## Suppression function of the transient thermal grating

Phonons with long mean free paths can carry less heat out of the hot stripes of a thermal grating than Fourier's law assigns to them. If they exchange energy with a diffusive reservoir, their quasi-static contribution to the decay is the Fourier value multiplied by

$$S(x)=\frac{3}{x^2}\left[1-\frac{\arctan x}{x}\right],\qquad x=q\Lambda ,$$

where $q$ is the grating wavenumber and $\Lambda$ the mean free path. The derivation starts from a linear transport equation for the long-path phonons and an energy balance for the reservoir. It keeps the time derivative in both, so that the quasi-static exchange, governed by $S$, can be separated from the part that depends on the decay rate.

### Premises and conventions

A grating of period $\ell$ and wavenumber $q=2\pi/\ell$ lies in an unbounded, homogeneous, isotropic crystal. All fields depend on the coordinate $z$ along the grating vector and on the time $t$. They are excess quantities, measured from a uniform background, and the equations are linear in them. Heat capacities are taken per unit volume. The premises are as follows.

1. The reservoir consists of phonons with short mean free paths. It has a local temperature excess $T(z,t)$, a heat capacity $C_r$ and a conductivity $k_r$, and it obeys Fourier's law.
2. The long-path phonons form groups labelled $j$. Group $j$ has heat capacity $C_j$, a speed $v_j$ equal in all directions, a relaxation time $\tau_j$ and a mean free path $\Lambda_j=v_j\tau_j$.
3. Collisions of the long-path phonons exchange energy with the reservoir. They drive each group towards an isotropic distribution at the local reservoir temperature. Groups exchange no energy directly with one another.
4. After the excitation there is no heat source and no loss to the surroundings.
5. The decay is followed in a normal mode, in which every amplitude has the common factor $e^{-\gamma t}$, with $\gamma$ real and $0<\gamma\tau_j<1$ for every group.

Let $\mu$ be the cosine of the angle between a phonon's velocity and the $z$ axis. The excess energy of group $j$ per unit volume and unit solid angle is $g_j(z,\mu,t)$. At equilibrium with the reservoir it equals $C_jT/(4\pi)$, because the energy $C_jT$ is then spread evenly over the full solid angle $4\pi$.

Complex amplitudes are used, and the physical field is the real part. The group index is dropped while a single group is treated.

### Transport equation and diffusive benchmark

Energy moves along $z$ with velocity $v\mu$ and relaxes at the rate $1/\tau$. Premises 2 and 3 therefore give

$$\frac{\partial g}{\partial t}+v\mu\frac{\partial g}{\partial z}
=\frac{1}{\tau}\left(\frac{C\,T}{4\pi}-g\right).\tag{1}$$

The contribution that Fourier's law assigns to this group follows from (1) for slow variation in space and time. To first order in the gradient, with the time derivative dropped,

$$g\simeq\frac{C}{4\pi}\left(T-\Lambda\mu\frac{\partial T}{\partial z}\right).$$

The heat flux is the integral of $v\mu g$ over solid angle. The first term is even in $\mu$ and contributes nothing after multiplication by $\mu$. With $d\Omega=2\pi\,d\mu$, the second term gives

$$J=-\frac{Cv\Lambda}{2}\frac{\partial T}{\partial z}\int_{-1}^{1}\mu^2\,d\mu
=-\frac{Cv\Lambda}{3}\frac{\partial T}{\partial z}.$$

The diffusive conductivity of the group is thus

$$k=\frac{Cv\Lambda}{3}=\frac{Cv^2\tau}{3}.\tag{2}$$

This is the conductivity that $S$ will multiply.

### Phonon distribution in the grating

In the normal mode, write

$$T=\Theta e^{iqz-\gamma t},\qquad g=G(\mu)e^{iqz-\gamma t}.$$

Insertion into (1) replaces $\partial/\partial t$ by $-\gamma$ and $\partial/\partial z$ by $iq$. After multiplication by $\tau$,

$$\left(1-\gamma\tau+i\mu x\right)G=\frac{C\Theta}{4\pi},\qquad x=qv\tau=q\Lambda .$$

With the abbreviations $s=\gamma\tau$ and $a=1-s$, the distribution is

$$G(\mu)=\frac{C\Theta}{4\pi}\,\frac{1}{a+i\mu x}.\tag{3}$$

Premise 5 makes $a$ positive, so the denominator has no zero for real $\mu$.

The energy density of the group has the amplitude $U=\int G\,d\Omega$. Its angular integral is

$$\frac{U}{C\Theta}=\frac12\int_{-1}^{1}\frac{d\mu}{a+i\mu x}.$$

Multiplying numerator and denominator by $a-i\mu x$ splits the integrand into an even real part and an odd imaginary part. The odd part integrates to zero. The even part is twice its integral over positive $\mu$, and the substitution $w=\mu x/a$ gives

$$\frac{U}{C\Theta}=\int_0^1\frac{a\,d\mu}{a^2+\mu^2x^2}
=\frac1x\int_0^{x/a}\frac{dw}{1+w^2}
=\frac{\arctan(x/a)}{x}.\tag{4}$$

It is convenient to name this function of $s$:

$$A(s)=\frac1x\arctan\frac{x}{1-s}.\tag{5}$$

The ratio is real. The energy density of the long-path phonons therefore has its maxima and minima at the same positions as the reservoir temperature.

### Energy balance of the reservoir

The net power per unit volume that passes from the reservoir to the group is the right-hand side of (1), integrated over solid angle. Its amplitude is

$$P=\frac{1}{\tau}(C\Theta-U)=\frac{C\Theta}{\tau}\left[1-A(s)\right].\tag{6}$$

The reservoir loses this power in addition to its own diffusive flux:

$$C_r\frac{\partial T}{\partial t}=k_r\frac{\partial^2T}{\partial z^2}-\sum_jP_j\,e^{iqz-\gamma t}.$$

For the normal mode, division by $-\Theta e^{iqz-\gamma t}$ yields the equation for the decay rate,

$$\gamma C_r=q^2k_r+\sum_j\frac{C_j}{\tau_j}\left[1-A_j(\gamma\tau_j)\right].\tag{7}$$

Under the stated premises nothing has been expanded in (7).

### Separation of the quasi-static exchange

The quasi-static exchange is the value of (6) at $s=0$. To separate it from the part that depends on the decay rate, add and subtract $A(0)$:

$$1-A(s)=[1-A(0)]-[A(s)-A(0)].\tag{8}$$

The first bracket does not depend on the decay rate. By (5), its contribution to (7) is

$$\frac C\tau[1-A(0)]=\frac C\tau\left[1-\frac{\arctan x}{x}\right].\tag{9}$$

Fourier's law would give this group the contribution $q^2k$. From (2),

$$q^2k=\frac{q^2Cv^2\tau}{3}=\frac{C}{\tau}\,\frac{x^2}{3}.\tag{10}$$

Division of (9) by (10) cancels $C/\tau$ and leaves

$$\boxed{S(x)=\frac{3}{x^2}\left[1-\frac{\arctan x}{x}\right]}\tag{11}$$

The second bracket in (8) contains the dependence on the decay rate. Define $\eta$ by $A(s)-A(0)=\eta s$. Since $s=\gamma\tau$,

$$\frac C\tau[A(s)-A(0)]=\gamma\,\eta\,C .$$

This term contains the factor $\gamma$ and has the form of an added heat capacity $\eta C$, where $\eta$ itself depends on $\gamma$ through $s$. Moving it to the left-hand side of (7) gives

$$\gamma=\frac{q^2\left[k_r+\sum_jk_jS(q\Lambda_j)\right]}{C_r+\sum_j\eta_jC_j}.\tag{12}$$

The factor $\eta$ can be bounded. Differentiation of (5) gives

$$A'(s)=\frac{1}{(1-s)^2+x^2},$$

which increases with $s$ for $0<s<1$. By the mean value theorem, $\eta$ equals $A'$ at some point between $0$ and $s$. Hence

$$\frac{1}{1+x^2}<\eta<\frac{1}{(1-s)^2+x^2}.\tag{13}$$

Equation (12) shows where the suppression function acts: it multiplies the conductivity of each group in the numerator. If $\sum_j\eta_jC_j$ is dropped against $C_r$, the decay rate becomes

$$\gamma_0=\frac{q^2}{C_r}\left[k_r+\sum_jk_jS(q\Lambda_j)\right],\qquad
\frac{\gamma_0}{\gamma}-1=\frac{\sum_j\eta_jC_j}{C_r}.\tag{14}$$

The second relation follows from division of $\gamma_0$ by (12), and it gives the relative error of $\gamma_0$. In this form $S$ multiplies each group's contribution to the decay rate itself.

As $q$ tends to zero at fixed mean free paths, every $x_j$ vanishes. The bound $\gamma<\gamma_0$ then makes $\gamma$ vanish as well, and (13) gives $\eta_j\to1$. Equation (12) thereby approaches Fourier's law with the total conductivity divided by the total heat capacity.

### Existence of the decaying mode

Bring all terms of (7) to one side:

$$F(\gamma)=\gamma C_r-q^2k_r-\sum_j\frac{C_j}{\tau_j}\left[1-A_j(\gamma\tau_j)\right].$$

At $\gamma=0$ this equals $-q^2[k_r+\sum_jk_jS(q\Lambda_j)]$, which is negative. Its derivative is $C_r+\sum_jC_jA_j'(\gamma\tau_j)$, which is positive. There is consequently at most one root below the smallest of the rates $1/\tau_j$.

For one group, $A$ tends to $\pi/(2x)$ as $\gamma\tau$ approaches 1 from below. A root with $0<\gamma\tau<1$ therefore exists if

$$C_r>\tau q^2k_r+C\left(1-\frac{\pi}{2x}\right).\tag{15}$$

### The same factor from the heat flux

The suppression can also be obtained from the flux carried by the long-path phonons. Take the quasi-static distribution, which is (3) with $a=1$. The flux amplitude is

$$J=\int v\mu G\,d\Omega=\frac{vC\Theta}{2}\int_{-1}^{1}\frac{\mu\,d\mu}{1+i\mu x}.$$

Multiplication of numerator and denominator by $1-i\mu x$ leaves an odd real part, which vanishes, and an even imaginary part:

$$J=-i\,x\,vC\Theta\int_0^1\frac{\mu^2\,d\mu}{1+\mu^2x^2}.\tag{16}$$

The remaining integral is elementary, since

$$\frac{\mu^2x^2}{1+\mu^2x^2}=1-\frac{1}{1+\mu^2x^2}.$$

Integration from 0 to 1 and division by $x^2$ give

$$\int_0^1\frac{\mu^2\,d\mu}{1+\mu^2x^2}
=\frac{1}{x^2}\left[1-\frac{\arctan x}{x}\right]=\frac{S(x)}{3}.\tag{17}$$

With $x=q\Lambda$ and (2), equation (16) becomes $J=-iq\,kS(x)\,\Theta$. Fourier's law would give $-iqk\Theta$. The flux is reduced by the same factor as the exchanged power, as the quasi-static energy balance $iqJ=P$ requires.

### Limits and consequences

Equation (17) displays $S$ as an average over directions,

$$S(x)=3\int_0^1\frac{\mu^2\,d\mu}{1+\mu^2x^2}.\tag{18}$$

The integrand is positive and decreases with $x$ for every $\mu>0$. Hence $S$ falls monotonically from 1 at $x=0$ towards 0 at large $x$. Expansion of the integrand for small $x$ gives

$$S(x)=1-\frac35x^2+O(x^4).$$

For large $x$, $\arctan x$ remains below $\pi/2$, so (11) gives $x^2S\to3$. By (10), the term $q^2kS$ then tends to $C/\tau$. Its limit is set by the rate of energy exchange with the reservoir and no longer grows with $q^2$.

The product $x=q\Lambda$, the only variable on which $S$ depends, is varied in the figure, which compares $S(x)$ with its limits 1 and $3/x^2$ on logarithmic axes. The two limits meet at $x=\sqrt3$, where $S$ has already fallen to 0.395. The curve stays below both limits and approaches them on either side of this broad crossover.

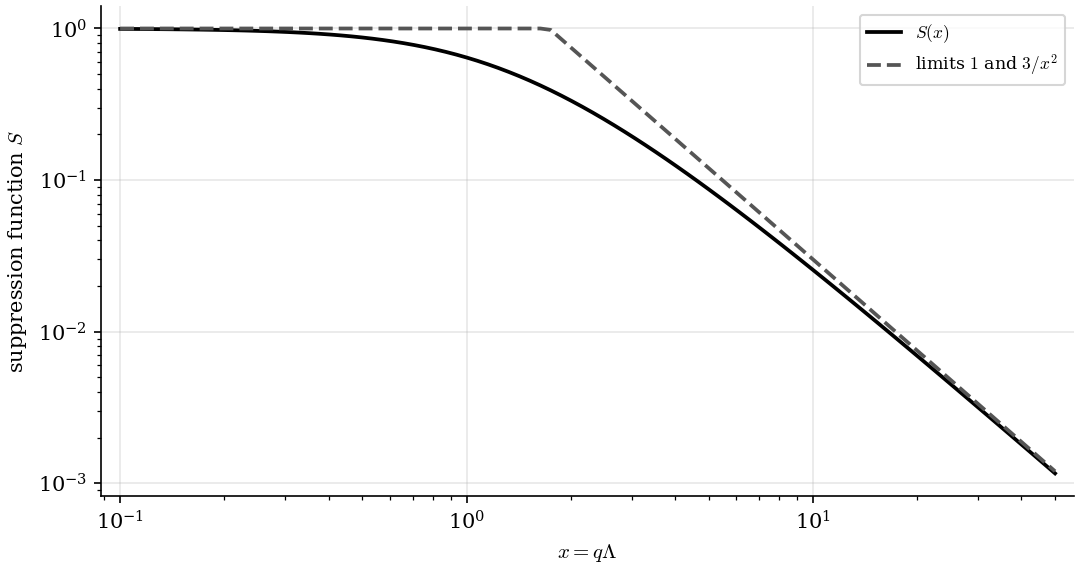

A further consequence concerns the mean free path that contributes most at a given period. For fixed $C$, $v$ and $q$, the suppressed conductivity is

$$kS=\frac{Cv}{q}f(x),\qquad f(x)=\frac1x\left[1-\frac{\arctan x}{x}\right].$$

Its derivative can be written as

$$f'(x)=\frac{h(x)}{x^3},\qquad h(x)=2\arctan x-x-\frac{x}{1+x^2}.$$

The auxiliary function satisfies

$$h(0)=0,\qquad h'(x)=\frac{x^2(1-x^2)}{(1+x^2)^2}.$$

It rises up to $x=1$ and falls beyond, without lower bound. It therefore has one positive zero $x_m$, located above 1, and $f$ has its maximum there. The numerical value is $x_m=$ 1.515. Among groups of equal heat capacity and speed, those with $\Lambda=x_m/q$ contribute the largest conductivity to the grating decay.

### Continuous distribution of mean free paths

Let $K(\Lambda)\,d\Lambda$ be the diffusive conductivity of long-path phonons with mean free paths between $\Lambda$ and $\Lambda+d\Lambda$. The sum in the numerator of (12) becomes

$$k_L(q)=\int_0^\infty K(\Lambda)S(q\Lambda)\,d\Lambda .$$

Define the accumulated conductivity $M(\Lambda)=\int_0^\Lambda K(\Lambda')\,d\Lambda'$ and assume that its limit at large $\Lambda$ is finite. Integration by parts produces the boundary term $M(\Lambda)S(q\Lambda)$. This term vanishes at $\Lambda=0$, where $M=0$, and at infinity, where $S=0$. Thus

$$k_L(q)=\int_0^\infty M(\Lambda)\,qW(q\Lambda)\,d\Lambda,\tag{19}$$

with the weight

$$W(x)=-S'(x)=\frac{6}{x^3}+\frac{3}{x^3(1+x^2)}-\frac{9\arctan x}{x^4}.$$

The weight is nonnegative because $S$ decreases, and its integral over all $x$ is $S(0)-S(\infty)=1$. The conductivity $k_L(q)$ is therefore a weighted average of the accumulated conductivity over mean free paths, on a scale set by $1/q$.

### Role of the reservoir

The reservoir is essential to (14). Suppose that $C_r=k_r=0$ and that a single group is present. The field $T$ then has no heat capacity of its own, and it is fixed by the requirement that collisions conserve the group's energy. Equation (7) reduces to $A(\gamma\tau)=1$, or

$$\arctan\frac{x}{1-\gamma\tau}=x,\qquad \gamma\tau=1-x\cot x,\qquad 0<x<\frac{\pi}{2}.$$

The diffusive rate of the same group is $q^2k/C$, which corresponds to $\gamma\tau=x^2/3$. The ratio of the two rates is

$$\frac{3}{x^2}(1-x\cot x)=1+\frac{x^2}{15}+O(x^4).$$

All terms after the leading 1 are positive in this range, because every power of $x$ in the series of $1-x\cot x$ has a positive coefficient. The single group without a reservoir decays faster than its diffusive law predicts. The factor $S$ thus describes the quasi-static transport contribution of long-path phonons, while the resulting decay rate also depends on the factors $\eta_j$ in (12).

### Numerical illustration

Consider a grating of period 2000 nm in bulk GaAs. The crystal is represented by an isotropic model with one long-path group, and all its thermal parameters are assumed. The results below are those of the model. The assumed values are:

| Quantity | Assumed value |
|---|---|
| reservoir heat capacity $C_r$ | 1.8 × 10⁶ J m⁻³ K⁻¹ |
| reservoir conductivity $k_r$ | 25 W m⁻¹ K⁻¹ |
| long-path heat capacity $C$ | 2 × 10⁴ J m⁻³ K⁻¹ |
| long-path speed $v$ | 3000 m/s |
| long-path mean free path $\Lambda$ | 1000 nm |

The wavenumber is $q=$ 3.14 µm⁻¹, so that $x=q\Lambda=$ 3.14. Equation (2) gives the group a diffusive conductivity of 20 W m⁻¹ K⁻¹. The suppression function is

$S(x)=$ 0.182.

The group therefore contributes 3.64 W m⁻¹ K⁻¹ to the grating decay, and the numerator of (12) contains a total conductivity of 28.6 W m⁻¹ K⁻¹.

The relaxation time is $\tau=\Lambda/v=$ 0.333 ns. Condition (15) is satisfied, and the root of (7) is $\gamma\tau=$ 0.0523. The decay time of the grating is

$1/\gamma=$ 6.38 ns.

Fourier's law with the total conductivity $k_r+k$ and the total heat capacity $C_r+C$ would give 4.10 ns. The simpler rate $\gamma_0$ of (14) exceeds the root by 0.10 percent, which equals $\eta C/C_r$.

At this period, $S$ equals one half for a mean free path of 437 nm. The contribution at fixed heat capacity and speed is largest for 482 nm. The assumed mean free path lies above this maximum, so a longer path at the same $C$ and $v$ would lower the group's contribution to the numerator of (12).